Question: Poole–Frenkel slope of a ZrO₂ capacitor. Where does the factor r come from?

A planar ZrO₂ capacitor leaks through electrons that are released from donor traps. I model the traps as lying 0.8 eV below the conduction band edge. At 400 K I plot ln(J/F) against √F, where J is the current density and F the field in the oxide, and I want to interpret the slope as

slope = √(q³/(πε)) / (r k_B T).

How does the square root follow from the Coulomb potential of the trap? Why is there a factor r at all, and what in the film decides between r = 1 and r = 2? How much does the choice change the slope and the leakage in a numerical case?

Answer

The square root is the lowering of the Coulomb barrier by the field. The factor r comes from counting the empty donors that can recapture a free electron. If compensating acceptors fix that number, r = 1. If nearly all empty donors are those left behind by the free electrons, and few donors are empty, r = 2. Both cases follow from one balance equation.

1. Premises and conventions

The electron has charge −q with q > 0. F is the magnitude of the field, and z is measured from the trap along the force on the electron, so the field adds −qFz to its potential energy. Energies are counted from the conduction band edge at the position of the trap. I write kT for k_B T.

(a) The trap is a donor: neutral when filled, charged +q when empty. A departing electron therefore leaves a positive ion behind.

(b) The oxide is a uniform medium of permittivity ε = ε_r ε₀. Here ε is the permittivity that screens the ion during the escape. The traps are isolated, and the electrodes are far from the trap on the scale of the barrier.

(c) The filled level lies at −E_t, and the field does not shift it.

(d) Release is thermal, over the lowest point of the barrier. Its prefactor and the capture coefficient do not depend on F.

(e) There are N_d donors and N_a acceptors per volume, with N_a < N_d. Every acceptor holds an electron and stays negative. The film is uniform and neutral, and the contacts pass whatever current the bulk carries.

(f) The free electrons are nondegenerate, have the temperature of the lattice and drift with a mobility μ independent of F. Hence J = qμnF, where n is their density.

2. The barrier lowering

At distance R from the empty donor, the potential energy of the electron is

U = −q²/(4πεR) − qFz.   (1)

On the axis z = R = x > 0 the derivative is

dU/dx = q²/(4πεx²) − qF,

which vanishes at

x_m = √(q/(4πεF)).   (2)

The second derivative, −q²/(2πεx³), is negative, so this is a maximum along the axis. By (2), q²/(4πεx_m) = qFx_m. The two terms of (1) are therefore equal there, and

U_m = −2qFx_m = −√(4q²F² · q/(4πεF)) = −√(q³F/(πε)).   (3)

It remains to show that no path around the axis has a lower top. Take the sphere R = x_m. On it z ≤ x_m, so

U = −q²/(4πεx_m) − qFz ≥ −2qFx_m = U_m.

Every path from the trap to a distant point crosses this sphere, so every path must reach at least U_m. The path along the axis reaches U_m and no more. Hence U_m is the lowest possible top of the barrier.

Without the field the electron must reach U = 0. The field thus lowers the barrier by

ΔE = β√F, with β = √(q³/(πε)),   (4)

and the remaining barrier is E_t − β√F. This form needs β√F < E_t.

The Schottky lowering follows from the same algebra. An electron at distance x from a metal plane is attracted by its image at distance 2x, with the force q²/(4πε(2x)²) = q²/(16πεx²). Integrating this force from x to infinity gives the energy −q²/(16πεx).

For any attraction −A/x, the maximum of −A/x − qFx lies at x = √(A/(qF)) and has the value −2√(AqF). The fixed ion has A = q²/(4πε), and the image has A = q²/(16πε). The ratio of the two A is 4, so the ratio of the lowerings is 2:

β_S = √(q³/(4πε)) = β/2.   (5)

This comparison takes the same F and the same ε in both cases.

3. Release and capture

By premise (d), a filled donor releases its electron at the rate

e(F) = e(0) exp(β√F/kT).   (6)

Let n_t be the density of filled donors and N⁺ that of empty ones. Release per volume is e n_t, and capture per volume is c n N⁺ with a constant c. In a steady, uniform film, drift brings as many electrons into a volume as it takes out, so release and capture must balance:

n N⁺/n_t = e(F)/c ≡ K(F).   (7)

K has the dimension of a density. Its value at F = 0 follows from equilibrium. With the electrochemical potential ζ, the band edge E_c and the donor level E_d = E_c − E_t,

n = N_c exp[−(E_c − ζ)/kT],
n_t/N⁺ = g exp[(ζ − E_d)/kT].

N_c is the effective density of states of the band, and g is the number of filled states of a donor per empty state. Dividing the first line by the second removes ζ and gives K(0) = (N_c/g) exp(−E_t/kT). Together with (6),

K(F) = (N_c/g) exp[−(E_t − β√F)/kT].   (8)

The full Boltzmann factor, without any 2 in the exponent, thus belongs to K. Whether it also belongs to n depends on N⁺.

4. Counting the empty donors

Neutrality requires the positive donors to balance the acceptors and the free electrons:

N⁺ = N_a + n.   (9)

The filled donors are then n_t = N_d − N_a − n. With M = N_d − N_a, equation (7) becomes

n(n + N_a) = K(M − n).   (10)

This is the quadratic n² + (N_a + K)n − KM = 0. The product of its roots is −KM < 0, so one root is positive. Written without a difference of nearly equal numbers, it is

n = 2KM / [N_a + K + √((N_a + K)² + 4KM)].   (11)

The left side of (10) grows with n and K(M − n) is positive, so 0 < n < M.

5. The slope for any compensation

Premise (f) gives ln(J/F) = ln(qμ) + ln n. The first term is constant, so the slope of the plot is

s = d ln(J/F)/d√F = d ln n/d√F.

Take the logarithm of (10):

ln n + ln(n + N_a) − ln(M − n) = ln K.

Now differentiate, with N_a and M fixed. Since dn = n d ln n, the three terms on the left give

[1 + n/(n + N_a) + n/(M − n)] d ln n = d ln K.

From (8), d ln K/d√F = β/kT. Therefore

s = β/(r kT),   (12)
r = 1 + n/(n + N_a) + n/(M − n).   (13)

The three terms of r have separate origins. The 1 comes from the free electrons as capture partners. The second term comes from the empty donors that release has added. The third comes from the loss of filled donors.

Equation (10) also gives n/(M − n) = K/(n + N_a). Inserting this in (13) yields

r = 2 + (K − N_a)/(n + N_a).   (14)

So r lies below 2 when K < N_a, and above 2 when K > N_a. A film without acceptors has r slightly above 2 as long as few donors are empty, and r grows further as the donors empty.

The density n rises with K, hence with F. In (13) the fraction n/(M − n) rises with n, and n/(n + N_a) rises or, for N_a = 0, stays at 1. In this model the local slope s therefore falls as the field rises, and the plot bends towards the √F axis.

6. The two limits

Strong compensation: n ≪ N_a and n ≪ M.

Both fractions in (13) vanish, and r → 1. The balance (10) reduces to nN_a = KM, so

J = qμF (M/N_a)(N_c/g) exp[−(E_t − β√F)/kT].   (15)

The number of capturing centres is fixed at N_a. A doubled release rate then doubles n. "Strong" here compares N_a with n; it does not require N_a to be close to N_d. Since (10) implies n < KM/N_a, the conditions are met if KM ≪ N_a² and K ≪ N_a.

No compensation: N_a = 0 and n ≪ N_d.

Now M = N_d, the second term of (13) equals 1, and the third vanishes. Hence r → 2. The balance reduces to n² = KN_d, so

J = qμF √(N_d N_c/g) exp[−(E_t − β√F)/(2kT)].   (16)

Each freed electron adds one capturing centre. A doubled release rate then raises n by the factor √2. The same limit holds with some acceptors present, provided N_a ≪ n ≪ M.

The 2 in (16) divides the whole barrier, both E_t and β√F. It comes from the statistics of capture, while the factor 2 between β and β_S comes from electrostatics.

7. Between the limits

Let few donors be emptied by release, n ≪ M, but leave n/N_a free. With u = n/N_a and κ = KM/N_a², equation (10) becomes

u² + u = κ, so 1 + 2u = √(1 + 4κ).

In the same limit (13) gives r = 1 + u/(1 + u) = (1 + 2u)/(1 + u). Substituting u,

r = 2√(1 + 4κ) / [1 + √(1 + 4κ)].   (17)

This tends to 1 for κ → 0 and to 2 for κ → ∞. The midpoint r = 3/2 requires √(1 + 4κ) = 3, that is κ = 2 and n = N_a. A film crosses from one slope to the other where its free electrons become as numerous as its acceptors.

8. What the slope does and does not tell

Permittivity. Solving (12) for ε gives

ε = q³/(π r² s² (kT)²).

If a slope that belongs to r = 2 is evaluated with r = 1, the resulting permittivity is 4 times the true ε of the model.

Schottky emission. By (5), β/(2kT) = β_S/kT. The uncompensated slope of ln(J/F) thus equals the field slope of the Schottky exponent at the same ε and T. The number alone does not separate the two mechanisms.

Activation energy. Hold F, μ, N_c, ε and E_t fixed and vary 1/kT. From (8), d ln K/d(1/kT) = −(E_t − β√F). The step that led to (13) then gives

E_a = −d ln J/d(1/kT) = (E_t − β√F)/r.   (18)

The same r divides slope and activation energy. In a range of constant r, multiplying r, β and E_t by a common factor leaves both s and E_a unchanged. These two quantities alone therefore do not fix r; a separate value of ε or of E_t would fix it.

9. Numerical illustration

Take a model oxide film for the ZrO₂ capacitor with E_t = 0.8 eV at T = 400 K. The fields are F₁ = 0.05 V/nm and F₂ = 0.1 V/nm. The assumed parameters are ε_r = 5, N_c = 10¹⁹ cm⁻³, g = 2 and N_d = 10¹⁸ cm⁻³. The results belong to this model.

Barrier. Equation (4) gives a lowering of 0.240 eV at F₁ and 0.339 eV at F₂. Both are below E_t, as required. The barrier top lies 2.40 nm from the ion at F₁ and 1.70 nm at F₂. The donor spacing N_d^(−1/3) is 10 nm, more than twice either distance.

Limiting slopes. With √F in (V/nm)^½, equation (12) gives

r = 1: s = 31.1 (V/nm)^(−½)
r = 2: s = 15.6 (V/nm)^(−½)

Three films. They differ in the assumed acceptor density. I compute n from (11) at both fields and r from (13). The mean slope is ln(n₂/n₁)/(√F₂ − √F₁), and the current ratio is J₂/J₁ = F₂n₂/(F₁n₁).

Film A, N_a = 5 × 10¹⁷ cm⁻³:
  n at F₂: 7.87 × 10¹² cm⁻³
  r at F₁ and F₂: 1.00 and 1.00
  mean slope: 31.1 (V/nm)^(−½)
  J₂/J₁: 35.8

Film B, N_a = 2 × 10¹⁵ cm⁻³:
  n at F₂: 1.97 × 10¹⁵ cm⁻³
  r at F₁ and F₂: 1.09 and 1.50
  mean slope: 24.7 (V/nm)^(−½)
  J₂/J₁: 19.8

Film C, N_a = 0:
  n at F₂: 2.80 × 10¹⁵ cm⁻³
  r at F₁ and F₂: 2.00 and 2.00
  mean slope: 15.6 (V/nm)^(−½)
  J₂/J₁: 8.45

Film A has n ≪ N_a and follows the slope for r = 1. Film C has n ≪ N_d and follows the slope for r = 2 to within half a percent. Film B passes between the limits, and its r rises with the field.

The free-electron density n, which is proportional to J/F, is plotted on a logarithmic scale against √F for the three films, with T = 400 K, E_t = 0.8 eV and the other parameters as above. The curve of film B runs nearly parallel to that of film A at low fields and approaches that of film C at high fields. The bend lies around the horizontal line, where n equals the acceptor density of film B, 2 × 10¹⁵ cm⁻³.

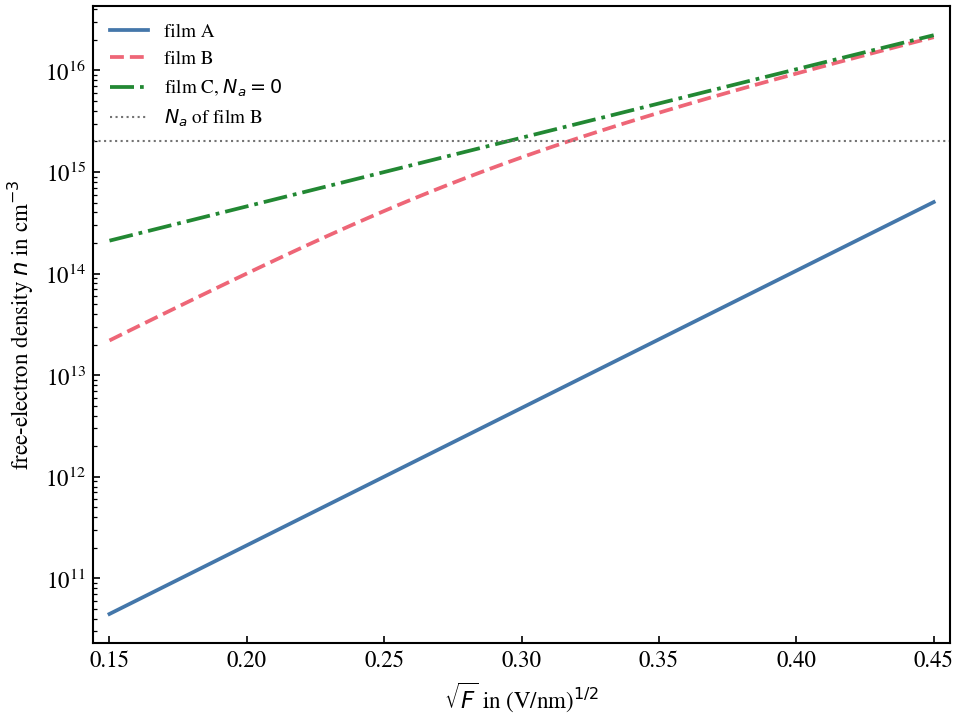

At F₂, equation (18) gives an activation energy of 0.461 eV for film A and 0.230 eV for film C, although both contain the same 0.8 eV traps. If the mean slope of film C were evaluated with r = 1, it would return a relative permittivity of 20.0 in place of the assumed 5.